# Carrier freeze-out in a compensated semiconductor

An n-type semiconductor contains donors at density $N_D$ and acceptors at a lower density $N_A$. Cooling returns band electrons to the donors. The problems below turn this competition into a closed formula for the band-electron density $n(T)$, extract its activation energy, and apply both to a one-level model of 4H-SiC:N.

## Premises and conventions

- $E_c$ is the conduction-band edge, $\mu$ the chemical potential, $T$ the absolute temperature and $k$ the Boltzmann constant. The reduced chemical potential is $\eta=(\mu-E_c)/kT$.
- The donor level lies at $E_c-E_d$, with $E_d>0$. A donor binds either no electron (charge $+e$) or one electron (neutral).
- The neutral donor has $g$ states of equal energy, the ionised donor has one. A single orbital with two spin directions gives $g=2$.
- Donors are independent of one another, and all have the same $E_d$.
- Each acceptor has captured one electron and carries charge $-e$. The densities satisfy $0<N_A<N_D$, and $N=N_D-N_A$ denotes their difference.
- $E_d$, $g$ and the band mass do not depend on temperature.
- Valence-band holes are left out of the charge balance. Problem 7 bounds their density for the model treated there.

## Problem 1: electrons in the band

The density-of-states mass $m_d$ is defined so that it includes all valleys. With both spin directions counted, the density of states per volume is

$$D(E)=\frac{1}{2\pi^2}\left(\frac{2m_d}{\hbar^2}\right)^{3/2}\sqrt{E-E_c},\qquad E>E_c .$$

Find the electron density in the nondegenerate limit, and bound the error of that limit at a given $\mu$.

### Solution

Set $x=(E-E_c)/kT$. Fermi–Dirac statistics gives

$$n_{FD}=\frac{1}{2\pi^2}\left(\frac{2m_dkT}{\hbar^2}\right)^{3/2}\int_0^\infty\frac{\sqrt{x}\,dx}{e^{x-\eta}+1}.$$

With $y=e^{\eta-x}$, the occupation is

$$\frac{1}{e^{x-\eta}+1}=\frac{y}{1+y}=y-\frac{y^2}{1+y}.$$

The subtracted term is positive and smaller than $y^2$. The occupation therefore lies between $y-y^2$ and $y$. The two integrals needed are

$$\int_0^\infty\sqrt{x}\,e^{-x}dx=\frac{\sqrt\pi}{2},\qquad \int_0^\infty\sqrt{x}\,e^{-2x}dx=\frac{1}{2^{3/2}}\frac{\sqrt\pi}{2}.$$

The first one, multiplied by the prefactor, defines the effective density of states

$$N_c=2\left(\frac{2\pi m_dkT}{h^2}\right)^{3/2}.$$

The bounds on the occupation then become bounds on the density:

$$N_ce^{\eta}\left(1-\frac{e^\eta}{2^{3/2}}\right)<n_{FD}<N_ce^\eta .$$

For $e^\eta\ll1$ both bounds merge into the nondegenerate relation

$$n=N_ce^{\eta}.$$

It overestimates the density, by a fraction of $N_ce^\eta$ smaller than $e^\eta/2^{3/2}$. Since $e^\eta=n/N_c$ in this relation, the condition for using it is $n\ll N_c$.

## Problem 2: ionised donors

Find the density $N_D^+$ of ionised donors as a function of $n$, with $\mu$ eliminated.

### Solution

A donor exchanges electrons with a reservoir at chemical potential $\mu$. Take the ionised state as the zero of energy, with statistical weight 1. Each neutral state has energy $E_c-E_d$ and one electron, hence weight $e^{(\mu-E_c+E_d)/kT}$. Summing over the $g$ neutral states gives the grand partition function

$$Z=1+g\,e^{\eta+E_d/kT}.$$

The probability of the ionised state is $1/Z$, so

$$N_D^+=\frac{N_D}{1+g\,e^{\eta+E_d/kT}}.$$

Problem 1 supplies $e^\eta=n/N_c$. Define the density

$$n_1=\frac{N_c}{g}\,e^{-E_d/kT}.$$

Then $g\,e^{\eta+E_d/kT}=n/n_1$, and

$$N_D^+=N_D\,\frac{n_1}{n+n_1}.$$

Setting $n=n_1$ gives $N_D^+=N_D/2$. The quantity $n_1$ is thus the band-electron density at which half of the donors are ionised. It contains the whole temperature dependence of the problem and does not depend on the doping.

The position of $g$ follows from the counting: more neutral states make binding more probable, so a larger $g$ lowers $n_1$.

## Problem 3: the freeze-out law

Use charge neutrality to obtain one equation for $n$. Show that it has one solution between 0 and $N$, and interpret each factor.

### Solution

Negative charge sits on band electrons and acceptors, positive charge on ionised donors. Neutrality requires

$$n+N_A=N_D^+=N_D\frac{n_1}{n+n_1}.$$

Multiplication by $n+n_1$ gives

$$n(n+N_A)+n_1(n+N_A)=n_1N_D .$$

Collecting the terms with $n_1$ on the right yields

$$n(n+N_A)=n_1(N_D-N_A-n),$$

or

$$\boxed{\frac{n(n+N_A)}{N_D-N_A-n}=n_1 }$$

For $0<n<N$ the numerator on the left rises with $n$ and the positive denominator falls. The quotient therefore rises steadily, from 0 at $n=0$ towards infinity at $n\to N$. It takes each positive value $n_1$ once, which proves that one solution exists in this interval.

The factors are three densities:

- $n$ counts the band electrons.
- $n+N_A=N_D^+$ counts the ionised donors.
- $N_D-N_A-n=N_D-N_D^+$ counts the neutral donors.

The law is thus the mass-action law of the reaction "neutral donor ⇌ ionised donor + band electron", with $n_1$ as its equilibrium constant. Acceptors enter because they keep $N_A$ donors ionised even when no electron is left in the band.

## Problem 4: the closed form

Solve the law for $n$ in a form that avoids the subtraction of nearly equal numbers.

### Solution

The law is the quadratic equation

$$n^2+(N_A+n_1)\,n-n_1N=0 .$$

Its roots have the product $-n_1N<0$, so one is positive and one is negative. The positive root is

$$n=\frac{-(N_A+n_1)+\sqrt{(N_A+n_1)^2+4n_1N}}{2}.$$

Call the square root $W$. Since $W>N_A+n_1$, this root also satisfies

$$n=\frac{W^2-(N_A+n_1)^2}{2\,[W+(N_A+n_1)]}.$$

The numerator equals $4n_1N$, which leaves

$$\boxed{n=\frac{2n_1(N_D-N_A)}{(N_A+n_1)+\sqrt{(N_A+n_1)^2+4n_1(N_D-N_A)}} }$$

Both expressions are algebraically equal. They differ in finite-precision arithmetic. The inequality $W>N_A+n_1$, inserted in the denominator, gives

$$\frac{n}{N_A+n_1}<\frac{n_1N}{(N_A+n_1)^2}.$$

When the right side is small, the first expression obtains $n$ as a small difference of two large terms, and leading digits cancel. The boxed expression adds positive terms in its denominator, so this cancellation is absent.

## Problem 5: saturation and two kinds of freeze-out

Find the limiting forms of $n$. Determine which of them governs $T\to0$, and find the boundary $n=N_A$.

### Solution

**Saturation.** For $n_1\to\infty$ at fixed doping, the denominator of the closed form approaches $2n_1$, and $n\to N$. The donors then supply one electron to each acceptor and the remainder to the band.

**Freeze-out.** For $n\ll N$, the denominator of the law becomes $N$, which leaves

$$n(n+N_A)=n_1N .$$

Two cases follow.

1. If $N_A\ll n\ll N$, the bracket is $n$, and
$$n=\sqrt{n_1N}\propto T^{3/4}e^{-E_d/2kT}.$$
2. If $n\ll N_A$ as well as $n\ll N$, the bracket is $N_A$, and
$$n=\frac{N}{N_A}\,n_1\propto T^{3/2}e^{-E_d/kT}.$$

In case 1 the band electrons themselves account for nearly all ionised donors. Both reaction products then have density $n$, which produces the square root. In case 2 the density of ionised donors is pinned at $N_A$, and $n$ is proportional to $n_1$.

**Low-temperature end.** As $T\to0$, $n_1\to0$. For any fixed $N_A>0$ the closed form gives $n/n_1\to N/N_A$. Case 2 therefore governs the limit, however small the positive $N_A$ is. For $N_A=0$ it is absent, and case 1 continues to $T=0$.

**Boundary.** Inserting $n=N_A$ in the law gives

$$n_1=\frac{2N_A^2}{N_D-2N_A}.$$

A positive solution requires $N_D>2N_A$. If $N_D\le2N_A$, then $n<N\le N_A$ at every temperature, and the sample has no interval with $n>N_A$.

## Problem 6: the activation energy

Define the local activation energy by

$$E_a=-\frac{d\ln n}{d(1/kT)} .$$

Express it through $n$, without assuming a limiting case.

### Solution

Take the logarithm of the law:

$$\ln n+\ln(n+N_A)-\ln(N-n)=\ln n_1 .$$

Differentiation with respect to $\ln n$ gives

$$\frac{d\ln n_1}{d\ln n}=1+\frac{n}{n+N_A}+\frac{n}{N-n}.$$

Its reciprocal is the slope factor

$$s=\frac{d\ln n}{d\ln n_1}=\left[1+\frac{n}{n+N_A}+\frac{n}{N-n}\right]^{-1}.$$

All terms in the bracket are positive, so $0<s<1$. Since $N_c\propto T^{3/2}$,

$$\ln n_1=\text{constant}+\frac32\ln T-\frac{E_d}{kT},\qquad -\frac{d\ln n_1}{d(1/kT)}=E_d+\frac32kT .$$

The chain rule combines the two results:

$$\boxed{E_a=s\left(E_d+\frac32kT\right)}$$

The limits of $s$ reproduce Problem 5:

| Condition | $s$ | Exponential part $sE_d$ |
|---|---|---|
| $N_A\ll n\ll N$ | $1/2$ | $E_d/2$ |
| $n\ll N_A$ and $n\ll N$ | $1$ | $E_d$ |
| $n\to N$ | $0$ | $0$ |

The term $\frac32kT$ comes from the power of $T$ in $N_c$. Plotting $\ln(nT^{-3/4})$ in case 1, or $\ln(nT^{-3/2})$ in case 2, against $1/kT$ removes it. The slopes are then $-E_d/2$ and $-E_d$.

## Problem 7: a one-level model of 4H-SiC:N

One donor level represents all nitrogen donors. The model assumes $E_d$ = 70 meV, $g$ = 2, a density-of-states mass of 0.8 free-electron masses for the conduction band and of 1 free-electron mass for the valence band. The temperature runs from 100 K to 300 K. Three model samples share $N_D$ = 10¹⁷ cm⁻³ and differ in their acceptor density:

- Sample A: $N_A$ = 10¹⁴ cm⁻³
- Sample B: $N_A$ = 10¹⁶ cm⁻³
- Sample C: $N_A$ = 5 × 10¹⁶ cm⁻³

Check that the nondegenerate relation and the omission of holes are justified for these samples.

### Solution

**Nondegeneracy.** $N_c$ rises with temperature, so its smallest value belongs to 100 K:

$N_c$ = 3.46 × 10¹⁸ cm⁻³.

The law guarantees $n<N_D$. By Problem 1, the fractional error of the band relation at given $\mu$ is smaller than $N_D/(2^{3/2}N_c)$, which is 1.02 percent at 100 K and less at higher temperature. The nondegenerate relation therefore holds to this accuracy in all three samples.

**Holes.** Let $E_g$ be the band gap and $N_v$ the valence-band counterpart of $N_c$. The argument of Problem 1, applied to holes, gives $p<N_ve^{-(\mu-E_c+E_g)/kT}$. With $e^\eta=n/N_c$ this becomes

$$p<\frac{N_cN_v}{n}\,e^{-E_g/kT}.$$

The gap is 3.26 eV (compiled value, Deguchi 2016; temperature not stated), taken as constant over the range. The numerator $N_cN_ve^{-E_g/kT}$ is largest at 300 K. The density $n$ is smallest at 100 K, because $n$ rises with $n_1$ and $n_1$ rises with $T$. At fixed $N_D$ and $n_1$, the relation $(n+N_A)(n+n_1)=N_Dn_1$ shows that more acceptors mean fewer band electrons, so sample C has the smallest $n$.

Combining the largest numerator with this smallest $n$ bounds the ratio $p/n$ in every sample and at every temperature of the range. The bound is 3.1 × 10⁻⁴⁶. Holes can be dropped from the charge balance of the model.

## Problem 8: freeze-out from sample to sample

For the samples of Problem 7, calculate $n$ and $s$. Identify the activation regimes at 100 K, and find the temperature at which $n=N_A$ in sample B.

### Solution

First evaluate $n_1$ at each temperature, then insert it in the closed form of Problem 4, and insert the resulting $n$ in the slope factor of Problem 6. All densities in the table are in cm⁻³.

| $T$ (K) | $n_1$ | $n$, A | $s$, A | $n$, B | $s$, B | $n$, C | $s$, C |
|---|---|---|---|---|---|---|---|
| 100 | 5.12 × 10¹⁴ | 6.86 × 10¹⁵ | 0.486 | 3.33 × 10¹⁵ | 0.776 | 5.02 × 10¹⁴ | 0.980 |
| 150 | 1.41 × 10¹⁶ | 3.11 × 10¹⁶ | 0.408 | 2.56 × 10¹⁶ | 0.473 | 9.58 × 10¹⁵ | 0.715 |
| 200 | 8.42 × 10¹⁶ | 5.88 × 10¹⁶ | 0.292 | 5.19 × 10¹⁶ | 0.313 | 2.62 × 10¹⁶ | 0.408 |
| 300 | 5.99 × 10¹⁷ | 8.72 × 10¹⁶ | 0.113 | 7.84 × 10¹⁶ | 0.115 | 4.33 × 10¹⁶ | 0.127 |

**Sample A at the cold end.** Here $n/N_A$ = 68.6 and $n/N$ = 0.0686. These ratios place the sample in case 1, and $s$ is close to $1/2$. The exponential part of the activation energy is $sE_d$ = 34.0 meV. With the prefactor term, $E_a$ = 40.3 meV.

**Sample C at the cold end.** Here $n/N_A$ = 0.0100 and $n/N$ = 0.0100. These ratios place the sample in case 2, and $s$ is close to 1. The exponential part is $sE_d$ = 68.6 meV, while $E_a$ = 81.3 meV. The uncorrected slope of $\ln n$ thus exceeds the model's $E_d$, because it contains $\frac32kT$.

The two samples have the same donors and the same $E_d$. Their different slopes come from compensation. Going from A to C divides $N$ by 2.00, but at 100 K it divides $n$ by 13.6. The loss of band electrons exceeds the loss of net doping, since the acceptors also raise the density of ionised donors that can recapture an electron.

**Sample B: the boundary.** Problem 5 gives the condition

$$\frac{N_c(T)}{g}\,e^{-E_d/kT}=\frac{2N_A^2}{N_D-2N_A}.$$

The left side rises with $T$, so there is one solution. It is $T$ = 119 K, inside the range considered. At this temperature the slope factor is

$$s=\left[\frac32+\frac{N_A}{N_D-2N_A}\right]^{-1},$$

which equals 0.615. Below this temperature $n<N_A$, and $s$ tends to 1 on further cooling.

The band-electron density $n$ is plotted on a logarithmic scale against inverse temperature for the three samples, with $N_D$ = 10¹⁷ cm⁻³, $E_d$ = 70 meV, $g$ = 2 and a density-of-states mass of 0.8 free-electron masses held fixed. Towards the cold end, on the right, the curve of sample C falls more steeply than that of sample A, while the curve of sample B crosses the horizontal line $n=N_A$ at the boundary just found. Towards the warm end all three curves flatten.

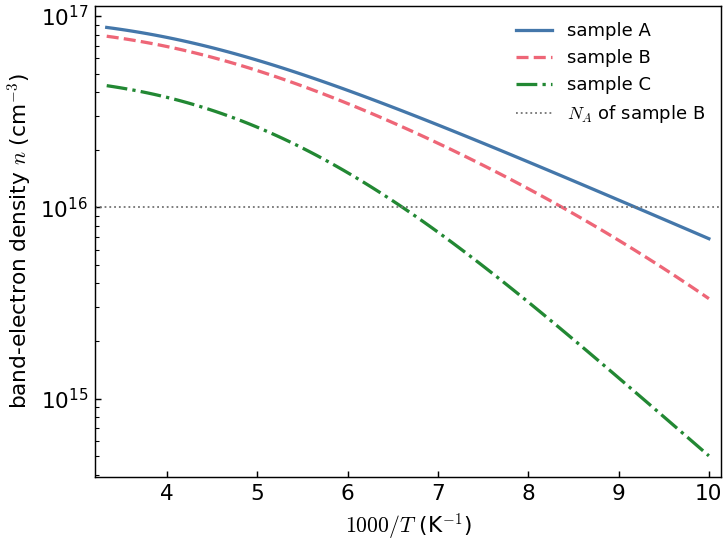

Between 100 K and 150 K the slope factor of sample B falls from above $1/2$ to below it. The first two terms of the bracket in $s$ sum to less than 2, so by themselves they would keep $s$ above $1/2$. The third term, $n/(N-n)$, carries it below: donor exhaustion has begun to flatten the curve. A fitted slope near $E_d/2$ therefore does not by itself establish case 1; the two inequalities $N_A\ll n\ll N$ must also hold.

**Warm end.** At 300 K the ratio $n/N$ is 0.873 in A, 0.871 in B and 0.865 in C. The remaining fraction of $N$ is the density of neutral donors, divided by $N$. The same closed form thus covers the model from partial ionisation at 300 K to both kinds of freeze-out at 100 K, without switching between limiting formulas.